Tension along [100] is the familiar way to lift silicon's conduction valleys on the pulled axis above the other four. Suppose you want more from the same 2 GPa in bulk silicon: only the two $z$ valleys at the bottom, with a lighter mass along the current. The pull then has to be turned within the (001) plane, and the deformed cube face shows how far.

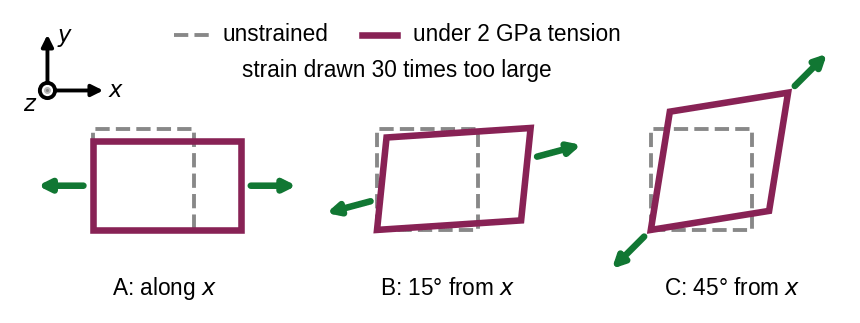

What carries over from A is the main rule: a valley rises with the stretch along its own axis. The $z$ axis contracts equally for all three pulls. In A the $y$ axis contracts by the same amount, so the $y$ and $z$ valleys stay level. Compare the height of the solid left edge with the dashed one in A and in C: its change decides whether the $y$ valleys stay down with $z$ or go up with $x$.

What changes is the corner angle. The tensor shear $\varepsilon_{xy}$ splits the two lowest conduction levels at the $X$ point on the $z$ axis, by 198 meV per per cent in an empirical pseudopotential calculation. In C the lower right corner has risen by nearly a fifth of the dashed side. Dividing by the magnification of 30 gives about 0.6%, hence a gap near 120 meV. The same shear lightens the $z$ valleys along the pull, from 0.200 to 0.176 electron masses.

Now take the rise of that corner in B as a fraction of the rise in C. The gap shrinks by this fraction, and the stress needed to restore it grows by the inverse.

For the stated purpose, choose C, with the current along the pull. It also forgives misalignment: shear follows $\sin 2\alpha$, with $\alpha$ the angle from $x$, so a 5° error costs only 1.5% of the gap. If you need the levels at $X$ to stay degenerate, choose A and align it tightly, since 5° there already opens about 20 meV. A rough literature-scale coupling for silicon, 14 eV instead of the computed 9.87 eV, would enlarge these gaps by some 40% but keep the ranking.